# The A reduction of the quartic rotational Hamiltonian and its breakdown near the symmetric-top limit

## 1. Premises and conventions

Consider one nondegenerate vibrational state of a molecule without electronic angular momentum, in the absence of external fields. Its rotational levels are taken to be the eigenvalues of an effective Hamiltonian $H$ that is a polynomial in $J_x, J_y, J_z$. These are the components of the angular momentum along right-handed molecule-fixed axes, in units of $\hbar$. They obey the commutation relations with the anomalous sign,

$$[J_x,J_y]=-iJ_z\quad\text{and cyclic permutations.}\tag{1}$$

We write $N=J_x^2+J_y^2+J_z^2$ and use the same letter for its eigenvalue $J(J+1)$. The anticommutator is $\{X,Y\}=XY+YX$. The ladder operators are defined as $J_\pm=J_x\mp iJ_y$, so that (1) gives

$$[J_z,J_\pm]=\pm J_\pm,\qquad J_\pm J_\mp=N-J_z^2\pm J_z .\tag{2}$$

Since $N$ commutes with every component, each value of $J$ can be treated separately. The basis states $|k\rangle$ are the eigenstates of $J_z$ with $k=-J,\dots,J$, and $K=|k|$. Their phases are fixed by

$$\langle k\pm1|J_\pm|k\rangle=\sqrt{N-k(k\pm1)} .\tag{3}$$

Three premises are used.

**P1. Time reversal.** $H$ is Hermitian and invariant under time reversal, which reverses all three components and conjugates complex numbers.

**P2. Orthorhombic symmetry.** $H$ is invariant under a rotation by $\pi$ about each of the three axes. Such a rotation reverses the two components perpendicular to its axis. A molecule of point group $C_{2v}$ meets this premise, because a reflection acts on the axial vector $\mathbf J$ as the rotation by $\pi$ about the normal to the mirror plane.

**P3. Ordering.** The coefficients of the terms of degree 2 in $H$ are of order $B$, those of degree 4 of order $\epsilon B$, and those of higher degree of order $\epsilon^2B$ or smaller, where $\epsilon$ is a small parameter. In the generator of a unitary transformation, a term of degree 3 has a coefficient of order $\epsilon$, and terms of higher degree have coefficients of order $\epsilon^2$ or smaller. The reduction is carried out to first order in $\epsilon$ at fixed $J$.

## 2. The general Hamiltonian through degree four

With (2), any product of components can be reordered, and every pair $J_+J_-$ can be replaced by a polynomial in $N$ and $J_z$. What remains is a linear combination of the operators $N^pJ_z^qJ_\pm^n$. Symmetrising the order of the factors changes such an operator by terms of lower degree. Every Hermitian polynomial is therefore a real linear combination of

$$X_{pqn}=N^p\{J_z^q,\,J_+^n+J_-^n\},\qquad Y_{pqn}=iN^p\{J_z^q,\,J_+^n-J_-^n\},\tag{4}$$

with $n\ge1$ for $Y_{pqn}$. Both have degree $2p+q+n$, and both connect states with $\Delta k=\pm n$.

The symmetry operations act on them as follows.

- The rotation about $z$ sends $J_\pm\to-J_\pm$. It multiplies both operators by $(-1)^n$.
- The rotation about $x$ sends $J_z\to-J_z$ and $J_\pm\to J_\mp$. It multiplies $X_{pqn}$ by $(-1)^q$ and $Y_{pqn}$ by $(-1)^{q+1}$. The rotation about $y$ is the product of the other two and adds no condition.
- Time reversal sends $J_z\to-J_z$, $J_\pm\to-J_\mp$ and $i\to-i$. It multiplies both operators by $(-1)^{q+n}$.

P2 thus admits two families: $X_{pqn}$ with $n$ and $q$ even, and $Y_{pqn}$ with $n$ even and $q$ odd. The first family is even under time reversal and the second is odd. By P1 the Hamiltonian is built from the first family, which has three members of degree 2 and six of degree 4. Introduce

$$P=J_+^2+J_-^2=2(J_x^2-J_y^2),\qquad Q=J_+^4+J_-^4 .$$

Apart from a constant and the terms of order $\epsilon^2$, the Hamiltonian is $H=H_2+H_4$, with

$$H_2=B_xJ_x^2+B_yJ_y^2+B_zJ_z^2=\bar BN+\beta J_z^2+\gamma P,\tag{5}$$

$$H_4=-D_JN^2-D_{JK}NJ_z^2-D_KJ_z^4-\delta_JNP+R_5\{J_z^2,P\}+R_6Q .\tag{6}$$

Equations (5) and (6), with this order of the operators, define the three rotational constants and the six quartic constants, including their signs. From here on $H$ means this sum. The abbreviations in (5), and the asymmetry parameter $\sigma$, are

$$\bar B=\frac{B_x+B_y}{2},\qquad \beta=B_z-\bar B,\qquad \gamma=\frac{B_x-B_y}{4},$$

$$\sigma=\frac{2B_z-B_x-B_y}{B_x-B_y}=\frac{\beta}{2\gamma}.\tag{7}$$

The terms containing $P$ have $\Delta k=\pm2$, the term $R_6Q$ has $\Delta k=\pm4$, and the others are diagonal.

## 3. The unitary freedom

Let $U$ be the exponential of $i$ times a Hermitian polynomial in the components. It commutes with $N$, so $\tilde H=U^{-1}HU$ has the same eigenvalues as $H$ for each $J$. We require $U$ to commute with the three rotations and with time reversal, so that $\tilde H$ again satisfies P1 and P2. Time reversal changes the sign of $i$, so this is achieved by a polynomial that is invariant under the rotations and odd under time reversal. That is the second family of Section 2.

This family has no member of degree 1 and a single member of degree 3, namely $Y_{012}$. To first order in $\epsilon$ the freedom therefore consists of one real parameter, called $s_{111}$ and shortened below to $s$:

$$U=\exp(is_{111}S),\qquad S=J_xJ_yJ_z+J_zJ_yJ_x .\tag{8}$$

To see that $S$ is a multiple of $Y_{012}$, use (1) to write

$$J_xJ_y=\tfrac12\{J_x,J_y\}-\tfrac i2J_z,\qquad J_yJ_x=\tfrac12\{J_x,J_y\}+\tfrac i2J_z .$$

The two terms in $J_z^2$ cancel in $S$, which leaves $S=\tfrac12\{J_z,\{J_x,J_y\}\}$. The definition of the ladder operators gives $J_+^2-J_-^2=-2i\{J_x,J_y\}$. Hence

$$G\equiv iS=-\tfrac14\{J_z,\,J_+^2-J_-^2\},\qquad U=e^{sG}.\tag{9}$$

In the basis (3), $G$ is a real antisymmetric matrix. Expanding $e^{-sG}He^{sG}$ in nested commutators and sorting the terms by P3 gives

$$\tilde H=H_2+\Big(H_4+s[H_2,G]\Big)+\Big(s[H_4,G]+\tfrac12s^2[[H_2,G],G]\Big)+O(\epsilon^3).\tag{10}$$

The first bracket is of order $\epsilon$ and the second of order $\epsilon^2$. Because $N$ commutes with $G$, the commutator needed at first order is

$$[H_2,G]=\beta[J_z^2,G]+\gamma[P,G].$$

## 4. The two commutators

It is convenient to label an element with $\Delta k=2$ by the mean $m$ of its two values of $k$. Applying (3) twice gives

$$\langle m+1|P|m-1\rangle=g_m,$$

$$g_m^2=[N-m(m-1)][N-m(m+1)]=(N-m^2)^2-m^2 .\tag{11}$$

This polynomial vanishes at $|m|=J$ and at $|m|=J+1$. The formulas below therefore hold at the ends of the range of $k$, where an intermediate state is missing. The anticommutator with $J_z$ in (9) supplies the factor $(m+1)+(m-1)=2m$, so

$$\langle m+1|G|m-1\rangle=-\tfrac12mg_m,\qquad \langle m-1|G|m+1\rangle=+\tfrac12mg_m .\tag{12}$$

The commutator of a real symmetric matrix with a real antisymmetric one is symmetric. It is thus enough to find the elements on the diagonal and on one side of it.

### The commutator with $J_z^2$

Since $J_z^2$ is diagonal, this commutator has $\Delta k=\pm2$, and

$$\langle m+1|[J_z^2,G]|m-1\rangle=\big[(m+1)^2-(m-1)^2\big]\big(-\tfrac12mg_m\big)=-2m^2g_m .\tag{13}$$

The corresponding element of $\{J_z^2,P\}$ is $[(m+1)^2+(m-1)^2]g_m=2(m^2+1)g_m$. Comparing the two for all $J$ and $m$ gives the operator identity

$$[J_z^2,G]=-\{J_z^2,P\}+2P .\tag{14}$$

### The commutator with $P$

Both $P$ and $G$ change $k$ by two units, so their commutator has $\Delta k=0,\pm4$. The element from $k-2$ to $k+2$ passes through the single intermediate state $|k\rangle$:

$$\langle k+2|[P,G]|k-2\rangle=g_{k+1}g_{k-1}\Big[-\tfrac12(k-1)+\tfrac12(k+1)\Big]=g_{k+1}g_{k-1}.$$

This equals $\langle k+2|Q|k-2\rangle$, so $Q$ occurs in $[P,G]$ with coefficient 1.

On the diagonal, $PG$ and $-GP$ contribute equally. The intermediate states are $|k-2\rangle$ and $|k+2\rangle$, and (12) gives

$$\langle k|[P,G]|k\rangle=(k-1)g_{k-1}^2-(k+1)g_{k+1}^2 .$$

By (11), $mg_m^2=N^2m-(2N+1)m^3+m^5$. The differences of $m$, $m^3$ and $m^5$ between $m=k+1$ and $m=k-1$ are $2$, $6k^2+2$ and $10k^4+20k^2+2$. Therefore

$$\langle k|[P,G]|k\rangle=-2N^2+(2N+1)(6k^2+2)-(10k^4+20k^2+2).$$

Multiplying out, replacing $k$ by $J_z$ and adding the off-diagonal part gives

$$[P,G]=Q-2N^2+12NJ_z^2-10J_z^4+4N-14J_z^2 .\tag{15}$$

## 5. The A reduction

### The one-parameter family

Every operator on the right of (14) and (15) already occurs in (5) or (6). To first order, $\tilde H$ therefore has the same form as $H$, with changed coefficients. Adding $s\beta$ times (14) and $s\gamma$ times (15) to $H$ gives the quartic constants

$$\begin{aligned}
\tilde D_J&=D_J+2s\gamma, & \tilde\delta_J&=\delta_J,\\
\tilde D_{JK}&=D_{JK}-12s\gamma, & \tilde R_5&=R_5-s\beta,\\
\tilde D_K&=D_K+10s\gamma, & \tilde R_6&=R_6+s\gamma,
\end{aligned}\tag{16}$$

and the quadratic constants

$$\tilde{\bar B}=\bar B+4s\gamma,\qquad \tilde\beta=\beta-14s\gamma,\qquad \tilde\gamma=\gamma+2s\beta .\tag{17}$$

The Hamiltonian with these constants differs from $\tilde H$ by a Hermitian matrix of order $\epsilon^2$. By Weyl's inequality, the ordered eigenvalues of two Hermitian matrices differ by no more than the norm of their difference. All members of the family with $s$ of order $\epsilon$ thus have the same levels to first order. Unless $\beta$ and $\gamma$ both vanish, the six quartic constants change along the family, and the levels at this order cannot fix all six. Eliminating $s$ from (16) leaves five combinations that are unchanged to first order:

$$D_J-2R_6,\qquad D_{JK}+12R_6,\qquad D_K-10R_6,\qquad \delta_J,\qquad \gamma R_5+\beta R_6 .\tag{18}$$

A reduction is one extra condition that fixes $s$.

### Cancelling the elements with $\Delta k=\pm4$

Watson's A reduction is the condition $\tilde R_6=0$. For $B_x\ne B_y$, (16) has the unique solution

$$s_{111}=-\frac{R_6}{\gamma}=-\frac{4R_6}{B_x-B_y}.\tag{19}$$

Then $s\gamma=-R_6$ and $s\beta=-2\sigma R_6$. Denote the resulting values of $\tilde D_J,\tilde D_{JK},\tilde D_K$ by $\Delta_J,\Delta_{JK},\Delta_K$, and define $\delta_K=-2\tilde R_5$. With $P=2(J_x^2-J_y^2)$, the reduced Hamiltonian $H^A=H+s_{111}[H_2,G]$ reads

$$\begin{aligned}
H^A={}&B_x^AJ_x^2+B_y^AJ_y^2+B_z^AJ_z^2-\Delta_JN^2-\Delta_{JK}NJ_z^2-\Delta_KJ_z^4\\
&-2\delta_JN(J_x^2-J_y^2)-\delta_K\{J_z^2,\,J_x^2-J_y^2\}.
\end{aligned}\tag{20}$$

The constant $\delta_J$ is unchanged, and the other four quartic constants are

$$\boxed{\begin{aligned}
\Delta_J&=D_J-2R_6,\\
\Delta_{JK}&=D_{JK}+12R_6,\\
\Delta_K&=D_K-10R_6,\\
\delta_K&=-2R_5-4R_6\,\frac{2B_z-B_x-B_y}{B_x-B_y}.
\end{aligned}}\tag{21}$$

The first three are invariants from the list (18). The last is $\delta_K=-2(\gamma R_5+\beta R_6)/\gamma$, the fifth invariant multiplied by $-2/\gamma$.

Equation (17) gives $\bar B^A=\bar B-4R_6$, $\beta^A=\beta+14R_6$ and $\gamma^A=\gamma-4\sigma R_6$. Since $B_{x,y}=\bar B\pm2\gamma$ and $B_z=\bar B+\beta$, the rotational constants in (20) are

$$\begin{aligned}
B_x^A&=B_x-4R_6-8\sigma R_6,\\
B_y^A&=B_y-4R_6+8\sigma R_6,\\
B_z^A&=B_z+10R_6 .
\end{aligned}\tag{22}$$

The nonzero matrix elements of $H^A$ are

$$\begin{aligned}
\langle k|H^A|k\rangle&=\bar B^AN+\beta^Ak^2-\Delta_JN^2-\Delta_{JK}Nk^2-\Delta_Kk^4,\\
\langle m+1|H^A|m-1\rangle&=\big[\gamma^A-\delta_JN-\delta_K(m^2+1)\big]g_m
\end{aligned}\tag{23}$$

and their transposes. Thus $H^A$ has elements with $\Delta k=0,\pm2$ and no others, and it is tridiagonal within the even and within the odd values of $k$. Its levels agree with those of $H$ to first order under P1–P3, provided that (19) is of order $\epsilon$. This last condition holds when $B_x-B_y$ is of order $B$.

## 6. Breakdown near the symmetric-top limit

### The divergent constants

Let $B_x-B_y\to0$ while $\beta$ and $R_6$ tend to nonzero limits and the other quartic constants remain bounded. By (19), $s_{111}$ diverges as $1/(B_x-B_y)$. The constants $\Delta_J,\Delta_{JK},\Delta_K$ and $\delta_J$ remain finite. The constant $\delta_K$ diverges, with

$$(B_x-B_y)\,\delta_K\longrightarrow-4R_6(2B_z-B_x-B_y)=-8\beta R_6 ,\tag{24}$$

and by (22) $B_x^A$ and $B_y^A$ diverge in opposite directions.

The cause is visible in (14) and (15). The operator $Q$ arises from the part $\gamma P$ of $H_2$, so cancelling a fixed $R_6$ requires a fixed product $s\gamma$. The same transformation acts on $\beta J_z^2$ and produces terms with $\Delta k=\pm2$ in proportion to $s\beta$, which grows without bound. At $\gamma=0$, (16) gives $\tilde R_6=R_6$ for every $s$, and the condition of the A reduction has no solution.

The singularity belongs to this condition, since $H$ itself is regular at $\gamma=0$. The choice $s=R_5/\beta$, for example, cancels $\tilde R_5$, retains the term in $Q$, and leaves every constant in (16) and (17) finite at $\gamma=0$.

Whether $R_6$ can remain nonzero in the limit depends on the symmetry. If $H$ is invariant under a rotation by $2\pi/n$ about $z$, its elements vanish unless $\Delta k$ is a multiple of $n$. For $n=3$ or $n\ge5$ this forces $\gamma=\delta_J=R_5=R_6=0$, and there is nothing to cancel. On a path towards such a top, $s_{111}$ and $\delta_K$ stay bounded if $R_6/\gamma$ does. For $n=4$, symmetry forces $\gamma=\delta_J=R_5=0$ but allows $R_6$. An accidental equality $B_x=B_y$ puts no condition on $R_6$. The divergence can occur in these last two cases.

### The size of the omitted terms

The second bracket of (10), which was dropped from $H^A$, contains new elements with $\Delta k=\pm4$. They arise from commuting $G$ with the operators that have $\Delta k=\pm2$. These are $NP$ and $\{J_z^2,P\}$ in $H_4$, and $[J_z^2,G]$ in $[H_2,G]$. The operators with $\Delta k=0,\pm4$ give $\Delta k=\pm2,\pm6$ instead.

Let $T$ be a symmetric operator with $\Delta k=\pm2$ and elements $\langle m+1|T|m-1\rangle=t_mg_m$. The step that led to (15) now gives

$$\langle k+2|[T,G]|k-2\rangle=\tfrac12\big[(k+1)t_{k-1}-(k-1)t_{k+1}\big]g_{k+1}g_{k-1}.$$

For the three operators, $t_m$ is $N$, $2(m^2+1)$ and $-2m^2$. The factor in front of $g_{k+1}g_{k-1}$ is then $N$, $4-2k^2$ and $2(k^2-1)$, respectively. The element of the second bracket of (10) is therefore

$$\big[-s\delta_JN+sR_5(4-2k^2)+s^2\beta(k^2-1)\big]g_{k+1}g_{k-1}.$$

Insert (19) and divide by the element $R_6\,g_{k+1}g_{k-1}$ that the reduction removed. For $|k|\le J-2$ the ratio is

$$\rho_k=\eta\,(k^2-1)+\frac{\delta_JN+2R_5(k^2-2)}{\gamma},$$

$$\eta=\frac{\beta R_6}{\gamma^2}=\frac{8R_6(2B_z-B_x-B_y)}{(B_x-B_y)^2}.\tag{25}$$

For the omitted elements to be small compared with the cancelled ones, $|\rho_k|\ll1$ is necessary. As $\gamma\to0$, the term in $\eta$ grows as $\gamma^{-2}$ and the other as $\gamma^{-1}$, so the first dominates for $k^2\ne1$. The condition $|\eta|\ll1$ is

$$|B_x-B_y|\gg4\sqrt{|\beta R_6|}.\tag{26}$$

The right side is of order $\epsilon^{1/2}B$. At $|\eta|=1$ the parameter of the transformation has the magnitude $|s_{111}|=\sqrt{|R_6/\beta|}$, which is of order $\epsilon^{1/2}$. A small $s_{111}$ is thus not sufficient: the omitted elements become as large as the cancelled ones while $|s_{111}|$ is still much less than 1.

### Closed solution for $J=2$

The effect on the levels can be found without expansion for $J=2$, the lowest $J$ at which $Q$ has nonzero elements. Here $N=6$, $g_{\pm1}^2=24$ and $\langle2|Q|{-2}\rangle=24$. The operators $H_2$, $H_4$ and $G$ conserve the parity of $k$ and commute with the exchange $|k\rangle\to|{-k}\rangle$. In the Wang basis, made of $|0\rangle$ and

$$|K^\pm\rangle=\frac{|K\rangle\pm|{-K}\rangle}{\sqrt2},$$

they split into three blocks of dimension one, $|1^+\rangle$, $|1^-\rangle$ and $|2^-\rangle$, and one block spanned by $|0\rangle$ and $|2^+\rangle$. The difference $H^A-H$ is a commutator and has zero trace in each block. The three single levels, and the mean of the remaining two, are therefore the same for $H$ and $H^A$.

In the block of dimension two, (5) and (6) give the diagonal difference and the coupling

$$\langle2^+|H|2^+\rangle-\langle0|H|0\rangle=\Omega=4\beta+d,\qquad \langle2^+|H|0\rangle=\sqrt{48}\,(\gamma+v),$$

where

$$d=-24D_{JK}-16D_K+24R_6,\qquad v=4R_5-6\delta_J .$$

For $H^A$, (23) gives the diagonal difference $4\beta^A-24\Delta_{JK}-16\Delta_K=\Omega-96R_6$. The coupling is $\sqrt{48}\,(\gamma^A-6\delta_J-2\delta_K)=\sqrt{48}\,(\gamma+v+4\sigma R_6)$. The separations of the two eigenvalues are

$$\begin{aligned}
W&=\sqrt{\Omega^2+192(\gamma+v)^2},\\
W^A&=\sqrt{(\Omega-96R_6)^2+192(\gamma+v+4\sigma R_6)^2}.
\end{aligned}\tag{27}$$

Take $\beta>0$ and $\Omega>0$. The upper level of the block is then the one that goes over into $|2^+\rangle$ when the coupling vanishes. Let $\Sigma$ be its height above the level $|2^-\rangle$, that is, the signed splitting of the $K=2$ doublet. The upper level lies $(W-\Omega)/2$ above the diagonal element of $|2^+\rangle$, and $R_6Q$ puts that element $48R_6$ above the one of $|2^-\rangle$. With the equal means of the two blocks,

$$\Sigma=48R_6+\frac{W-\Omega}{2},\qquad \Sigma^A-\Sigma=\frac{W^A-W}{2}.\tag{28}$$

In the difference of the squares of (27), the terms of first order in the quartic constants are $192R_6(8\sigma\gamma-4\beta)$. They cancel by (7), as the reduction requires. What remains gives the error of the reduced Hamiltonian:

$$\Sigma^A-\Sigma=\frac{96\,\big[R_6(48R_6-d)+8\sigma R_6v+16\sigma^2R_6^2\big]}{W^A+W}.\tag{29}$$

When $\beta$ is much larger than $|\gamma|$, $|\sigma R_6|$ and the quartic constants, $W^A+W\approx8\beta$. The last term of (29) then contributes $48R_6\eta$, which is $\eta$ times the direct contribution of $R_6$ to the splitting. As $\gamma\to0$, $\Sigma$ tends to a finite limit, whereas $W^A$ and $\Sigma^A$ grow in proportion to $|\sigma R_6|$.

For $R_6<0$ there is also a range in which no readjustment of the constants in (20) restores the levels. A Hamiltonian of that form has no element between $|2\rangle$ and $|{-2}\rangle$, so $|2^+\rangle$ and $|2^-\rangle$ have equal diagonal elements. The upper eigenvalue of a Hermitian block is at least as large as each of its diagonal elements. Hence $\Sigma^A\ge0$ for any values of the constants. By (28), however, $\Sigma$ is negative when $W<\Omega-96R_6$. Squaring this inequality gives

$$(\gamma+v)^2<-R_6\,(\Omega-48R_6).\tag{30}$$

In this range no Hamiltonian of the form (20) reproduces the $J=2$ levels of $H$ with their symmetry labels. To leading order in $\epsilon$, (30) reads $\gamma^2<4\beta|R_6|$, or $\eta<-\tfrac14$.

## 7. Numerical illustration: a model of H₂O in the $\mathrm I^r$ representation

The $\mathrm I^r$ representation identifies $(z,x,y)$ with the principal axes $(a,b,c)$, taken in order of increasing moment of inertia. Consider a model of H₂O with the masses $m_{\rm H}$ = 1.008 amu and $m_{\rm O}$ = 15.995 amu, an assumed bond length $r$ = 0.96 Å and an assumed bond angle $\theta$ = 105°. With $x$ along the bisector and $y$ normal to the molecular plane, the moments about the centre of mass are

$$I_z=\frac{2m_{\rm H}m_{\rm O}}{m_{\rm O}+2m_{\rm H}}\,r^2\cos^2\frac\theta2,\qquad I_x=2m_{\rm H}r^2\sin^2\frac\theta2,\qquad I_y=I_x+I_z .$$

They satisfy $I_z<I_x<I_y$, as $\mathrm I^r$ requires. Energies are expressed as wavenumbers, and the constants of (5) are taken to be $B_\alpha=\hbar/(4\pi c_0I_\alpha)$, with $c_0$ the speed of light.

The quartic constants are assumed parameters of the model. In cm⁻¹ they are $D_J$ = 0.001, $D_{JK}$ = −0.005, $D_K$ = 0.03, $\delta_J$ = 0.0005, $R_5$ = 0.0005 and $R_6$ = −0.0001. All results below are those of this model.

Equations (7) and (19) give $\sigma$ = 6.32 and $s_{111}$ = 8.08 × 10⁻⁵. Equations (21) and (22) give the reduced constants:

| Constant in $H$ | Value (cm⁻¹) | Constant in $H^A$ | Value (cm⁻¹) |
|---|---|---|---|
| $B_z$ | 27.5691 | $B_z^A$ | 27.5681 |
| $B_x$ | 14.4155 | $B_x^A$ | 14.4210 |
| $B_y$ | 9.4659 | $B_y^A$ | 9.4613 |
| $D_J$ | 0.001 | $\Delta_J$ | 0.00120 |
| $D_{JK}$ | −0.005 | $\Delta_{JK}$ | −0.00620 |
| $D_K$ | 0.03 | $\Delta_K$ | 0.0310 |
| $\delta_J$ | 0.0005 | $\delta_J$ | 0.0005 |
| $-2R_5$ | −0.00100 | $\delta_K$ | 0.00153 |

The term $-4\sigma R_6$ = 0.00253 cm⁻¹ is larger in magnitude than $-2R_5$ and determines the sign of $\delta_K$. The difference $B_x-B_y$ = 4.95 cm⁻¹ is more than ten times the scale $4\sqrt{|\beta R_6|}$ = 0.158 cm⁻¹ of (26).

To approach the symmetric top, multiply $B_x-B_y$ by a factor $\lambda$ while holding $\bar B$, $\beta$ and the six quartic constants fixed. This defines a family of Hamiltonians in which $\lambda=1$ is the model molecule. Equations (19), (21), (25), (27) and (28) give:

| $\lambda$ | $s_{111}$ | $\delta_K$ (cm⁻¹) | $\eta$ | $\Sigma$ (cm⁻¹) | $\Sigma^A-\Sigma$ (cm⁻¹) |
|---|---|---|---|---|---|
| 1 | 8.08 × 10⁻⁵ | 0.00153 | −0.00102 | 1.15 | −1.81 × 10⁻⁵ |
| 0.1 | 8.08 × 10⁻⁴ | 0.0243 | −0.102 | 0.00683 | 5.04 × 10⁻⁴ |
| 0.01 | 0.00808 | 0.252 | −10.2 | −0.00470 | 0.0496 |
| 0.001 | 0.0808 | 2.53 | −1020 | −0.00480 | 4.59 |

At $\lambda=1$ the error in the splitting is below one percent of the direct contribution $48R_6$ = −0.00480 cm⁻¹ in magnitude. Halving all six quartic constants divides this error by 4.01, in accordance with its being of second order.

At $\lambda$ = 0.01, $s_{111}$ is still below one hundredth, but the error exceeds the magnitude of the splitting itself. The estimate $48R_6\eta$ = 0.0490 cm⁻¹ reproduces this error to within three percent. By (30), $\Sigma$ is negative for $0\le B_x-B_y<$ 0.319 cm⁻¹, that is, for $\lambda$ below 0.0645. The last two rows lie in this range, where no choice of the constants in the A-reduced Hamiltonian (20) reproduces the $J=2$ levels of $H$ with their symmetry labels.

The splittings $\Sigma$ of $H$ and $\Sigma^A$ of $H^A$ run together at the right of the figure and separate as $\lambda$ decreases, with $\bar B$, $\beta$ and the six quartic constants held at their model values. The splitting $\Sigma$ changes sign at $\lambda$ = 0.0645 and levels off near $48R_6$ = −0.00480 cm⁻¹. The reduced splitting $\Sigma^A$ cannot become negative: it touches zero and then rises as $\delta_K$ diverges.

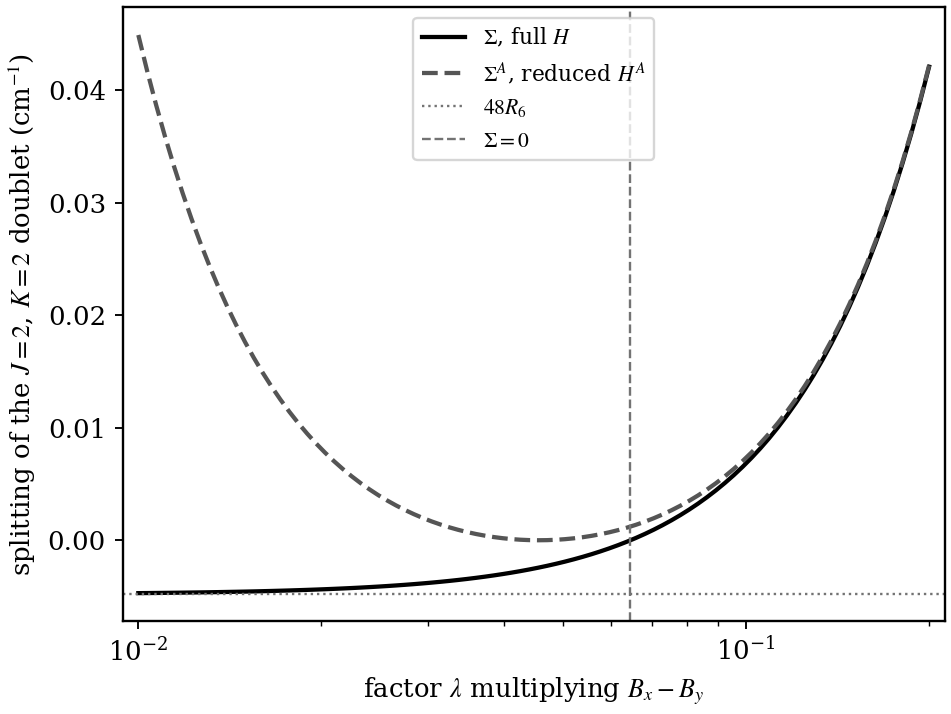

